# Quantum capacitance of a parabolic 2D channel between the dilute and degenerate limits

## Question

I am modelling a transistor whose channel is few-layer InSe, treated as one light-mass electron subband. My model has an assumed effective mass of 0.15 free-electron masses, an assumed spin degeneracy $g_s=$ 2 and an assumed valley degeneracy $g_v=$ 1. The gate insulator has an assumed relative permittivity of 20 and an assumed thickness of 5 nm.

For the quantum capacitance per area I have two expressions: $q^2D$ for a degenerate channel, with $D$ the density of states, and $q^2n/k_BT$ for a dilute one, with $n$ the sheet density. My operating point is $T=$ 300 K and $n=$ 2 × 10¹² $\mathrm{cm^{-2}}$, and I don't know which of them applies. Is there one formula in terms of $n$ and $T$ that contains both? How does it follow from the band structure, and how does it enter the gate capacitance?

## Answer

For one parabolic subband in equilibrium,

$$
\boxed{\,C_q=q^2D\left[1-\exp\!\left(-\frac{n}{Dk_BT}\right)\right],\qquad D=\frac{g_sg_vm}{2\pi\hbar^2}\,}
$$

Both of your expressions are limits of this formula. The derivation counts the states, fills them, differentiates the density, and then eliminates the Fermi level in favour of $n$.

### Premises and conventions

1. Here $q>0$ is the elementary charge, so an electron carries $-q$. All capacitances are differential and per unit area.
2. The electrons occupy one subband with an isotropic effective mass $m$. In each valley, with $\mathbf k$ measured from the valley minimum,
$$E(\mathbf k)=E_0+\frac{\hbar^2k^2}{2m}.$$
This dispersion is used at all energies above $E_0$. The $g_sg_v$ spin and valley copies have the same energy.
3. The channel area $A$ is large enough for sums over $\mathbf k$ to be replaced by integrals.
4. The electrons are independent particles in a mean electrostatic potential. They are in equilibrium at temperature $T$ with a grounded source, which fixes their electrochemical potential $\mu$.
5. The charge is treated as a thin sheet at electrostatic potential $\phi$, and the subband's profile across the layers is rigid. A change of $\phi$ therefore shifts the subband edge without changing $m$:
$$E_0=E_{00}-q\phi,$$
with $E_{00}$ constant.

The distance from the subband edge to the Fermi level is

$$
\zeta=\mu-E_0=\mu-E_{00}+q\phi .
$$

It is positive when the Fermi level lies inside the band. Since $\mu$ is fixed, $d\zeta=q\,d\phi$.

### What has to be calculated

The sheet charge of the electrons is $\sigma=-qn$. Raising $\phi$ lowers the subband edge and draws in electrons, which makes $\sigma$ more negative. The quantum capacitance is defined with the sign that makes it positive:

$$
C_q=-\left(\frac{\partial\sigma}{\partial\phi}\right)_{\mu,T}
=q\left(\frac{\partial n}{\partial\phi}\right)_{\mu,T}
=q^2\left(\frac{\partial n}{\partial\zeta}\right)_{T}.
\tag{1}
$$

The last step uses $d\zeta=q\,d\phi$. What remains is to find $n(\zeta,T)$.

### Step 1: count the states

With periodic boundary conditions on a square of area $A$, the allowed wavevectors form a square grid of spacing $2\pi/\sqrt A$. Each grid point occupies an area $(2\pi)^2/A$ in $\mathbf k$-space and holds $g_sg_v$ states.

Let $\varepsilon=E-E_0$. The states with energy below $\varepsilon$ fill a disc of radius $k=\sqrt{2m\varepsilon}/\hbar$. Their number per unit area of the channel is

$$
N(\varepsilon)=g_sg_v\,\frac{\pi k^2}{(2\pi)^2}
=\frac{g_sg_v}{4\pi}\,\frac{2m\varepsilon}{\hbar^2}
=\frac{g_sg_vm}{2\pi\hbar^2}\,\varepsilon .
$$

The density of states per area and energy is the derivative of this count:

$$
D=\frac{dN}{d\varepsilon}=\frac{g_sg_vm}{2\pi\hbar^2}.
\tag{2}
$$

It does not depend on $\varepsilon$, because the area of the disc grows in proportion to $k^2$, and so does the energy. This is what lets the next integral be done in closed form.

### Step 2: fill the states

Each state is occupied with the Fermi–Dirac probability

$$
f(\varepsilon)=\frac{1}{1+e^{(\varepsilon-\zeta)/k_BT}} .
$$

The density is therefore

$$
n=D\int_0^\infty\frac{d\varepsilon}{1+e^{(\varepsilon-\zeta)/k_BT}} .
$$

Put $x=\varepsilon/k_BT$ and $\eta=\zeta/k_BT$, so that $d\varepsilon=k_BT\,dx$. Multiplying the numerator and denominator of the integrand by $e^{\eta-x}$ gives

$$
\frac{1}{1+e^{x-\eta}}=\frac{e^{\eta-x}}{1+e^{\eta-x}}
=-\frac{d}{dx}\ln\!\left(1+e^{\eta-x}\right).
$$

The integral is now a difference of boundary values. The logarithm vanishes as $x\to\infty$ and equals $\ln(1+e^\eta)$ at $x=0$. Hence

$$
n=Dk_BT\,\ln\!\left(1+e^{\eta}\right).
\tag{3}
$$

The product $Dk_BT$ is a sheet density. It sets the scale on which $n$ has to be judged.

### Step 3: differentiate at fixed temperature

At fixed $T$, $d\eta=d\zeta/k_BT$. Equation (3) then gives

$$
\left(\frac{\partial n}{\partial\zeta}\right)_T
=\frac{1}{k_BT}\,\frac{\partial n}{\partial\eta}
=D\,\frac{e^\eta}{1+e^\eta}.
$$

Inserting this in equation (1),

$$
C_q=q^2D\,\frac{e^\eta}{1+e^\eta}=\frac{q^2D}{1+e^{-\eta}} .
\tag{4}
$$

The same result follows without equation (3). Since $f$ depends on $\varepsilon-\zeta$, we have $\partial f/\partial\zeta=-\partial f/\partial\varepsilon$, and so

$$
\left(\frac{\partial n}{\partial\zeta}\right)_T
=D\int_0^\infty\left(-\frac{\partial f}{\partial\varepsilon}\right)d\varepsilon
=D\,[f(0)-f(\infty)]=D\,f(0).
$$

Here $f(0)=1/(1+e^{-\eta})$ and $f(\infty)=0$, which reproduces equation (4). The quantum capacitance is thus $q^2D$ times the occupation of the state at the subband edge.

### Step 4: replace the Fermi level by the density

Define the dimensionless density

$$
u=\frac{n}{Dk_BT}.
$$

Equation (3) reads $u=\ln(1+e^\eta)$. Exponentiating it gives

$$
1+e^\eta=e^u,\qquad e^\eta=e^u-1 .
\tag{5}
$$

For every $n>0$ the right-hand side of the second relation is positive, so there is one real $\eta$ for each density. Substituting both relations in equation (4),

$$
C_q=q^2D\,\frac{e^u-1}{e^u}=q^2D\left(1-e^{-u}\right).
$$

With $u$ written out, this is the boxed formula:

$$
C_q=q^2D\left[1-\exp\!\left(-\frac{n}{Dk_BT}\right)\right].
\tag{6}
$$

### Step 5: recover the two limits and bound their errors

**Degenerate limit.** As $u\to\infty$, the exponential in equation (6) vanishes and

$$
C_q\to q^2D .
$$

The relative amount by which $C_q$ falls short of this limit is

$$
\frac{q^2D-C_q}{q^2D}=e^{-u}.
$$

**Dilute limit.** Note first that $q^2Du=q^2n/k_BT$. Therefore

$$
\frac{C_q}{q^2n/k_BT}=\frac{1-e^{-u}}{u}\to1
\qquad(u\to0),
$$

because the derivative of $1-e^{-u}$ at $u=0$ is 1. The mass and the degeneracies cancel from the limiting form $q^2n/k_BT$.

The error of the dilute form can be bounded as well. For $u>0$,

$$
1-e^{-u}=\int_0^ue^{-t}\,dt<\int_0^u dt=u .
$$

This inequality also says that $e^{-t}>1-t$ for $t>0$. Using that under the same integral gives

$$
1-e^{-u}>\int_0^u(1-t)\,dt=u-\frac{u^2}{2}.
$$

Dividing both inequalities by $u$,

$$
1-\frac u2<\frac{C_q}{q^2n/k_BT}<1 .
$$

So $C_q$ lies below both limiting expressions at every finite positive density and temperature. For a chosen relative tolerance $\delta$ between 0 and 1, two sufficient conditions follow:

- $n\le2\delta\,Dk_BT$ makes the dilute form accurate to within $\delta$, measured relative to that form.
- $n\ge Dk_BT\ln(1/\delta)$ makes the degenerate form accurate to within $\delta$, measured relative to that form.

The crossover has a simple marker. When the Fermi level is at the subband edge, $\eta=0$, equation (3) gives $n=Dk_BT\ln2$ and equation (4) gives $C_q=q^2D/2$.

### Step 6: connect the channel to the gate

Let the gate voltage $V_G$ be measured from the grounded source. Take a single gate, no charge other than that on the gate and in the channel, and no field on the far side of the channel. An insulator of thickness $t$ and relative permittivity $\kappa$ has the parallel-plate capacitance

$$
C_i=\frac{\kappa\varepsilon_0}{t}.
$$

Neutrality puts a charge $+qn$ per area on the gate, so the potential drop across the insulator is $qn/C_i$. With a constant $V_0$ that collects the fixed work-function terms,

$$
V_G=V_0+\phi+\frac{qn}{C_i}.
$$

Differentiate this relation and divide by $q\,dn$:

$$
\frac{dV_G}{q\,dn}=\frac{d\phi}{q\,dn}+\frac1{C_i}.
$$

The left-hand side is the inverse of the total gate capacitance $C=q\,dn/dV_G$. By equation (1), the first term on the right is $1/C_q$. Hence

$$
\frac1C=\frac1{C_q}+\frac1{C_i}.
\tag{7}
$$

The quantum capacitance is in series with the insulator. The fraction of a small gate-voltage step that appears as a change of channel potential is

$$
\frac{d\phi}{dV_G}=\frac{d\phi}{q\,dn}\,\frac{q\,dn}{dV_G}
=\frac{C}{C_q}=\frac{C_i}{C_i+C_q}.
$$

### Your operating point

The numbers below belong to your one-subband model, since the mass, the degeneracies and the insulator data are assumed.

**Density scale.** Equation (2) gives $D=$ 6.27 × 10¹³ $\mathrm{eV^{-1}\,cm^{-2}}$. At 300 K this makes $Dk_BT=$ 1.62 × 10¹² $\mathrm{cm^{-2}}$. Your density of 2 × 10¹² $\mathrm{cm^{-2}}$ then corresponds to $u=$ 1.23.

**Which limit applies?** For a tolerance $\delta=1/10$, the dilute condition requires $n$ to be at most 3.24 × 10¹¹ $\mathrm{cm^{-2}}$. The degenerate condition requires at least 3.73 × 10¹² $\mathrm{cm^{-2}}$. Your density lies between these values and meets neither condition, so use equation (6).

The quantum capacitance from equation (6) is plotted against $n$ together with its two limiting forms, at $T=$ 300 K and with the assumed mass of 0.15 free-electron masses, $g_s=$ 2 and $g_v=$ 1. The curve follows the dilute form at low density and levels off at the degenerate form at high density. Your density lies in the bend between them, where the curve is clearly below both.

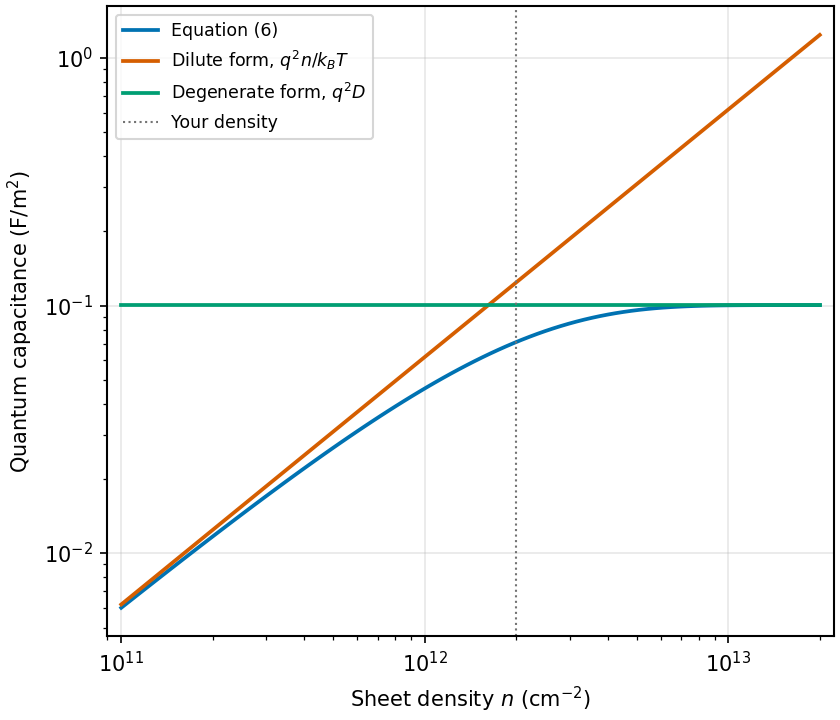

**Fermi level.** Equation (5) gives $\eta=\ln(e^u-1)=$ 0.891. The Fermi level is therefore 23.0 meV above the subband edge.

**Quantum capacitance.** The three expressions compare as follows:

| Expression | Value in $\mathrm{F/m^2}$ |
|---|---|
| Dilute form, $q^2n/k_BT$ | 0.124 |
| Degenerate form, $q^2D$ | 0.100 |
| Equation (6) | 0.0712 |

The dilute form is too large by a factor of 1.74, and the degenerate form by a factor of 1.41.

**Gate capacitance.** The insulator contributes $C_i=$ 0.0354 $\mathrm{F/m^2}$. With $C_q$ from equation (6), the series rule (7) gives

$C=$ 0.0237 $\mathrm{F/m^2}$.

At this operating point a fraction 0.332 of a small gate-voltage step moves the channel potential, and the remaining fraction 0.668 drops across the insulator.